# When is relaxation fast enough?

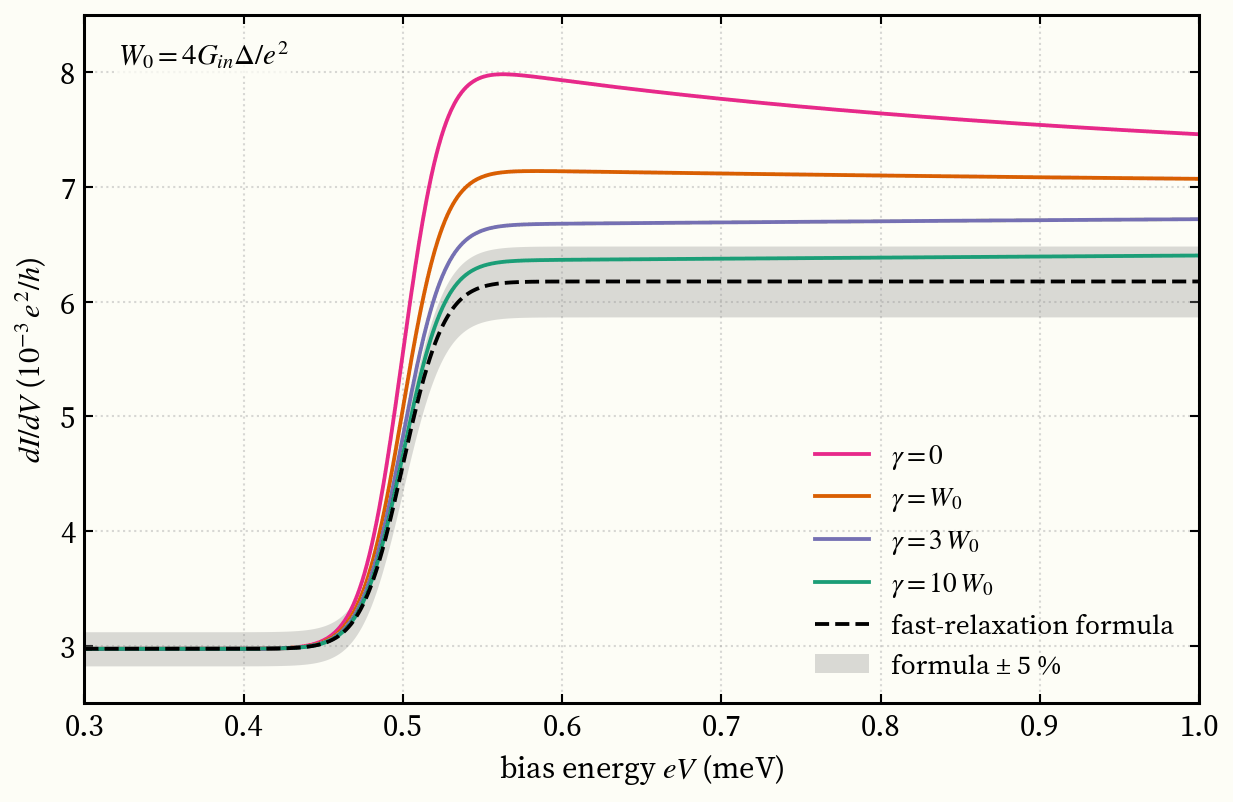

**Nomvula:** For this dot I'd use the fast-relaxation formula from $\gamma = 3W_0$ upwards. The blue curve has a thermally rounded step and then a plateau, as the formula says: $G_{gg}$ below the excitation energy $\Delta = 0.5$ meV, $G_{gg}+G_{\rm in}$ above it. An excited dot that mattered would give a sloping conductance, like the magenta curve.

**Aksel:** I see a dot that is seldom excited, yet whose excited state still adds to the conductance. $W_0$ is the rate at which cotunnelling itself empties the excited orbital at threshold, and the environment's $\gamma$ is only three times that.

**Nomvula:** Then where is the slope?

**Aksel:** Lay a ruler along orange and then blue, from 0.6 to 1.0 meV. Compare the signs of the two tilts.

**Nomvula:** Opposite. So some $\gamma$ between them gives a level plateau.

**Aksel:** And that plateau lies between those two curves, above the grey band. The rate equations put it near $1.7\,W_0$, about 12% too high. As bias rises, the excited population grows ever more slowly, which bends the extra current down. But the excited orbital also has the larger elastic conductance, which bends it up. At that $\gamma$ the two cancel.

**Nomvula:** So flatness proves nothing; the height decides. How much relaxation do I need?

**Aksel:** Measure each curve's excess over the dashed line just past the shoulder, near 0.58 meV. From magenta to orange it roughly halves, and from orange to blue it halves again.

**Nomvula:** With $\gamma/W_0 = 0, 1, 3$, that is $1/(1+\gamma/W_0)$. Of course: just above threshold, the excited population is the filling rate divided by the total emptying rate, $W_0+\gamma$. Blue's excess is about 0.5, and 5% of the plateau is 0.31, so

$$1+\frac{\gamma}{W_0} \approx 4\times\frac{0.5}{0.31} \approx 6.5 .$$

About $5.5\,W_0$, then.

**Aksel:** At the shoulder. By 1.0 meV the rate equations ask for about $7\,W_0$. There is a ceiling too: $\hbar\gamma$ must stay well below the thermal step width, 47 µeV at 0.10 K. Since $\hbar W_0$ is 1 µeV, teal already spends about a fifth of that.

**Nomvula:** And at low bias?

**Aksel:** Follow magenta, with no relaxation at all, until it leaves the band.

**Nomvula:** Around 0.47 meV, some $3.5\,kT$ below threshold. Before that, $\gamma$ hardly matters. So my rule for 5% is: any of these $\gamma$ up to 0.47 meV; from there to 1.0 meV, at least $7\,W_0$, with your ceiling.

**Aksel:** Yes, as agreement with the rate equations of this spinless two-orbital model. Both sides hold the virtual-state energy costs constant. Letting them vary raises the elastic conductance alone by 7% at 1.0 meV, so don't use the band as a total error bar there.